# Uniform wall flux in a spherical cavity with a planar mouth

A reactive species enters a spherical cavity through a flat circular opening, strikes the wall, and either sticks or leaves again in a random direction. For diffuse re-emission the flux on the wall is the same at every point, whatever the width of the opening. This tutorial derives that statement and the value of the flux, then applies both to carbon growth in a foam pore.

## 1. Premises and conventions

**Geometry.** A sphere of radius $R$ is cut by a plane. The smaller or larger cap on one side of the plane is removed, and the flat disc left in its place is the mouth. The remaining spherical surface is the wall. The symbol $f$ is the removed fraction of the sphere's *surface area*, with $0<f<1$:

$$f=\frac{A_{\rm cap}}{4\pi R^2},\qquad A_{\rm wall}=4\pi R^2(1-f).$$

**Transport.** Molecules fly in straight lines inside the cavity and do not collide with each other.

**Supply.** The gas outside sends molecules through the mouth with flux $F_0$ (number per unit mouth area and time), uniform over the mouth and with a cosine distribution of directions. A flat, unshadowed surface facing the same gas also receives $F_0$.

**Surface.** A molecule that hits the wall sticks with probability $s$, where $0\le s\le 1$. Otherwise it is re-emitted from the point of impact with a cosine distribution, independent of its incoming direction. Until Section 6, $s$ is the same everywhere on the wall.

**Steady state.** The fluxes are steady, and the shape of the cavity is held fixed while they are calculated.

The unknown is $F(\mathbf r)$, the number of molecules striking the wall per unit area and time at the point $\mathbf r$. It counts every impact, including repeated impacts of one molecule.

## 2. Size of the mouth

Let $\beta$ be the angle, seen from the sphere's centre, between the axis of the removed cap and its rim. The cap area is

$$A_{\rm cap}=\int_0^\beta 2\pi R^2\sin\theta\,d\theta=2\pi R^2(1-\cos\beta),$$

so that

$$f=\frac{1-\cos\beta}{2},\qquad \cos\beta=1-2f.$$

The mouth is a disc of radius $a=R\sin\beta$. Therefore

$$a^2=R^2\left[1-(1-2f)^2\right]=4R^2f(1-f),$$

and its area is

$$A_{\rm mouth}=\pi a^2=4\pi R^2f(1-f).$$

Dividing by the wall area gives

$$\frac{A_{\rm mouth}}{A_{\rm wall}}=f.$$

The same number $f$ is thus both the removed fraction of the sphere and the ratio of mouth area to wall area.

## 3. Exchange between two wall points

Place the origin at the sphere's centre. Take an emitting wall point $\mathbf r'$ and a receiving wall point $\mathbf r$, with $|\mathbf r|=|\mathbf r'|=R$, and let $d=|\mathbf r-\mathbf r'|$.

The cavity is the intersection of a ball and a half-space. Both are convex, so their intersection is convex, and the straight segment between any two wall points stays inside the cavity. No part of the wall shadows another part.

An element $dA'$ that emits $E$ molecules per unit area and time with a cosine distribution sends

$$E\,dA'\,\frac{\cos\theta'}{\pi}\,d\Omega$$

molecules per unit time into the solid angle $d\Omega$. Here $\theta'$ is measured from the inward normal. The factor $1/\pi$ normalises the distribution, because the integral of $\cos\theta'$ over a hemisphere is $\pi$. The receiving element $dA$ fills the solid angle $d\Omega=\cos\theta\,dA/d^2$. The flux it receives from $dA'$ is therefore

$$dF=E\,K\,dA',\qquad K=\frac{\cos\theta\cos\theta'}{\pi d^2}.$$

The inward normal at $\mathbf r'$ is $-\mathbf r'/R$, and the direction of flight is $(\mathbf r-\mathbf r')/d$. Hence

$$\cos\theta'=\frac{-\mathbf r'\cdot(\mathbf r-\mathbf r')}{Rd}=\frac{R^2-\mathbf r\cdot\mathbf r'}{Rd}.$$

The squared distance is

$$d^2=2R^2-2\,\mathbf r\cdot\mathbf r'=2\left(R^2-\mathbf r\cdot\mathbf r'\right).$$

Substitution gives $\cos\theta'=d/(2R)$. Exchanging the two points leaves the expression unchanged, so $\cos\theta=d/(2R)$ as well. The distance then cancels:

$$K=\frac{1}{\pi d^2}\,\frac{d^2}{4R^2}=\frac{1}{4\pi R^2}.$$

This is the key step. A molecule re-emitted from any wall point has its next crossing of the full sphere distributed uniformly over the sphere's area. It lands on the wall with probability $1-f$. With probability $f$ its path leads to the removed cap, which means that it leaves through the mouth.

## 4. Direct flux from the mouth

Next comes the flux that reaches a wall point without an earlier wall impact. Describe the incoming gas by its intensity $I$, the number of molecules per unit time, per unit area perpendicular to the direction of flight, and per unit solid angle. A cosine distribution with flux $F_0$ has an intensity independent of direction:

$$F_0=\int_{\rm hemisphere}I\cos\theta\,d\Omega=\pi I,\qquad I=\frac{F_0}{\pi}.$$

Without collisions, intensity is constant along a ray. The direct flux at $\mathbf r$ is therefore

$$F_{\rm dir}(\mathbf r)=\frac{F_0}{\pi}\int_{\rm mouth}\cos\theta\,d\Omega,$$

where the integral covers all directions in which the mouth is seen from $\mathbf r$.

These directions are the same as those of the removed cap:

- A segment from $\mathbf r$ to a point of the cap starts on one side of the cutting plane and ends on the other. It stays inside the ball, so it crosses the plane within the mouth.
- A ray from $\mathbf r$ through a point of the mouth passes to the other side of the plane. It then leaves the ball at a point of the cap.

The integral over the mouth can thus be replaced by an integral over the cap, with $d\Omega=\cos\theta'\,dA'/d^2$. Both ends of each segment now lie on the sphere, and the kernel of Section 3 applies:

$$F_{\rm dir}(\mathbf r)=F_0\int_{\rm cap}\frac{\cos\theta\cos\theta'}{\pi d^2}\,dA'=F_0\,\frac{A_{\rm cap}}{4\pi R^2}=F_0f.$$

The direct flux does not depend on $\mathbf r$.

**Check at the point opposite the mouth.** This point lies on the axis at a distance $H=R(1+\cos\beta)=2R(1-f)$ from the disc. The flux from a disc of radius $a$ at an axial point is

$$F_0\int_0^a\frac{2\rho H^2}{(\rho^2+H^2)^2}\,d\rho=F_0\,\frac{a^2}{a^2+H^2}.$$

With $a^2=4R^2f(1-f)$ and $H^2=4R^2(1-f)^2$, the denominator is $4R^2(1-f)$, and the ratio is $f$. The integral over the flat disc and the integral over the cap agree.

## 5. Solution of the re-emission equation

The wall flux is the direct flux plus the flux re-emitted by the rest of the wall. Each wall element emits $E=(1-s)F(\mathbf r')$, so

$$F(\mathbf r)=F_0f+\frac{1-s}{4\pi R^2}\int_{\rm wall}F(\mathbf r')\,dA'.$$

Neither term on the right depends on $\mathbf r$. Every solution is therefore uniform, and this has been deduced from the equation without a trial form. With $F(\mathbf r)=F$, the integral equals $F\cdot4\pi R^2(1-f)$, and

$$F=F_0f+(1-s)(1-f)F.$$

Collecting the terms in $F$ gives the factor

$$1-(1-s)(1-f)=f+s(1-f),$$

which is positive because $f>0$. The solution is unique:

$$\boxed{\;F=F_0\,\frac{f}{f+s(1-f)}\;}$$

No step required a wide or a narrow mouth. A small $f$ lowers the value of the flux when $s>0$, but leaves it uniform.

**The same result by counting impacts.** Each entering molecule strikes the wall once on its first flight. After an impact it strikes the wall again with probability $q=(1-s)(1-f)$, since it must both fail to stick and miss the mouth. The mean number of impacts per entering molecule is

$$N=\sum_{n=0}^{\infty}q^n=\frac{1}{1-q}=\frac{1}{f+s(1-f)}.$$

Molecules enter at the rate $F_0A_{\rm mouth}$. The impacts per unit wall area and time are then $F_0N A_{\rm mouth}/A_{\rm wall}=F_0Nf$, which is the boxed flux.

The probability that an entering molecule finally sticks is

$$P_{\rm dep}=sN=\frac{s}{f+s(1-f)}.$$

The probability that it escapes is $(1-s)fN$. The sum of the two is $N[s+f(1-s)]=1$, so every molecule is accounted for.

## 6. Two extensions

**Sticking that varies over the wall.** If $s$ depends on position, the equation becomes

$$F(\mathbf r)=F_0f+\frac{1}{4\pi R^2}\int_{\rm wall}[1-s(\mathbf r')]F(\mathbf r')\,dA'.$$

The right-hand side is still independent of $\mathbf r$, so $F$ is still uniform. Let $\bar s$ be the area average of $s$ over the wall. The integral equals $4\pi R^2(1-f)(1-\bar s)F$, and

$$F=F_0\,\frac{f}{f+\bar s(1-f)}.$$

The deposition rate $s(\mathbf r)F$ then follows the pattern of the sticking probability. Uniform flux gives uniform film growth when $s$ is uniform.

**Several openings.** Let several non-overlapping caps with fractions $f_i$ be removed, and let opening $i$ receive the flux $F_i$ under the supply premise of Section 1. The cavity is now the intersection of a ball and several half-spaces, so it remains convex. The argument of Section 4 holds for each opening, and the direct flux is $\sum_iF_if_i$. With $f=\sum_if_i<1$, the wall balance gives

$$F=\frac{\sum_iF_if_i}{f+s(1-f)}.$$

The wall flux remains uniform even when the openings face gases of different density.

## 7. Coverage and growth rate

Return to one mouth and uniform sticking. Compare the cavity wall with a flat outer surface that has the same $s$ and receives $F_0$. The ratio of their growth rates is the coverage

$$C=\frac{sF}{sF_0}=\frac{f}{f+s(1-f)}.$$

To obtain at least a required coverage $C$, with $0<C<1$, the condition $C[f+s(1-f)]\le f$ must hold. Solving for $s$ gives

$$s\le s_{\max}=\frac{f}{1-f}\,\frac{1-C}{C}.$$

The deposition rate on the wall changes with sticking as

$$\frac{d(sF)}{ds}=F_0\,\frac{f^2}{[f+s(1-f)]^2}>0.$$

At fixed $F_0$ and $f$, a higher sticking probability therefore raises the growth rate on the wall and lowers the coverage. The largest deposition rate is reached at $s=1$, where it equals $F_0f$.

To convert the flux into film thickness, let each sticking event leave $\nu$ carbon atoms of mass $m_{\rm C}$ in a film of mass density $\rho_{\rm f}$. The deposited mass per unit area and time is $sF\nu m_{\rm C}$. Division by the density gives the thickness growth rate

$$G=\frac{sF\nu m_{\rm C}}{\rho_{\rm f}}.$$

## 8. Illustration: pyrolytic carbon in a foam pore

Consider a model pore in a carbon foam, a sphere of radius 50 µm with one circular mouth of radius 10 µm. The pore is larger than a hemisphere, so the smaller root of $a^2=4R^2f(1-f)$ applies:

$$f=\frac12\left(1-\sqrt{1-\frac{a^2}{R^2}}\right).$$

This gives $f=$ 0.0101.

**Supply.** The outside gas is pure acetylene, C₂H₂, of molecular mass $m=$ 26.04 amu, at pressure $p=$ 1 Pa and temperature $T=$ 1300 K. It is treated as an ideal gas at rest with a Maxwell velocity distribution. The Hertz–Knudsen law then gives

$$F_0=\frac{p}{\sqrt{2\pi m k_{\rm B}T}},$$

which is 1.43 × 10²² $\mathrm{m^{-2}\,s^{-1}}$.

**Collision-free premise.** With an assumed hard-sphere diameter $\delta=$ 0.5 nm, the mean free path in the outside gas is

$$\lambda=\frac{k_{\rm B}T}{\sqrt2\,\pi\delta^2p}.$$

Its value is 16.2 mm, which is 162 times the pore diameter. The model accordingly treats flights inside the pore as collision-free.

**Surface and film.** The assumed sticking probability is $s=$ 0.01, and the assumed film density is 2.0 g/cm³. Each sticking event is assumed to leave $\nu=2$ carbon atoms of mass 12.011 amu in the film, while the released hydrogen takes no part in growth. The resulting rates belong to this model.

| Quantity | Formula | Value |
|---|---|---|
| Coverage | $C=f/[f+s(1-f)]$ | 0.505 |
| Wall flux | $F=CF_0$ | 7.23 × 10²¹ $\mathrm{m^{-2}\,s^{-1}}$ |
| Mean impacts per entering molecule | $N=1/[f+s(1-f)]$ | 50.0 |
| Probability of deposition | $P_{\rm dep}=sN$ | 0.500 |
| Growth rate on flat outer surface | $sF_0\nu m_{\rm C}/\rho_{\rm f}$ | 2.86 nm/s |
| Growth rate on pore wall | $sF\nu m_{\rm C}/\rho_{\rm f}$ | 1.44 nm/s |

The pore-wall rate applies at every point of the wall, from the rim of the mouth to the point opposite it. It is the initial rate, calculated for the stated pore shape.

If a coverage of at least 0.9 is required in the same pore, the sticking probability must not exceed $s_{\max}=$ 0.00113. At that limit, with the other inputs unchanged, the wall grows at 0.291 nm/s.

How low must the sticking probability be for the pore wall to grow almost as fast as the flat outer surface? The plot shows the coverage $C$ against $s$ for mouth radii of 5, 10 and 20 µm, with the pore radius held at 50 µm, and a horizontal line at the required coverage of 0.9. Each curve falls as $s$ rises and crosses the line at its own $s_{\max}$, which is larger for a wider mouth.

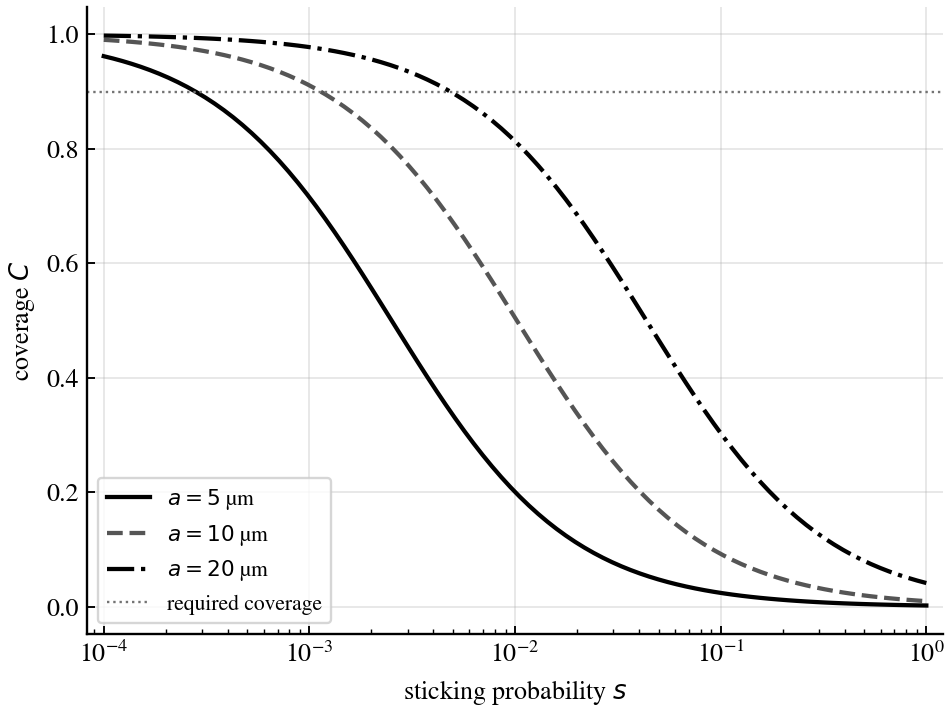

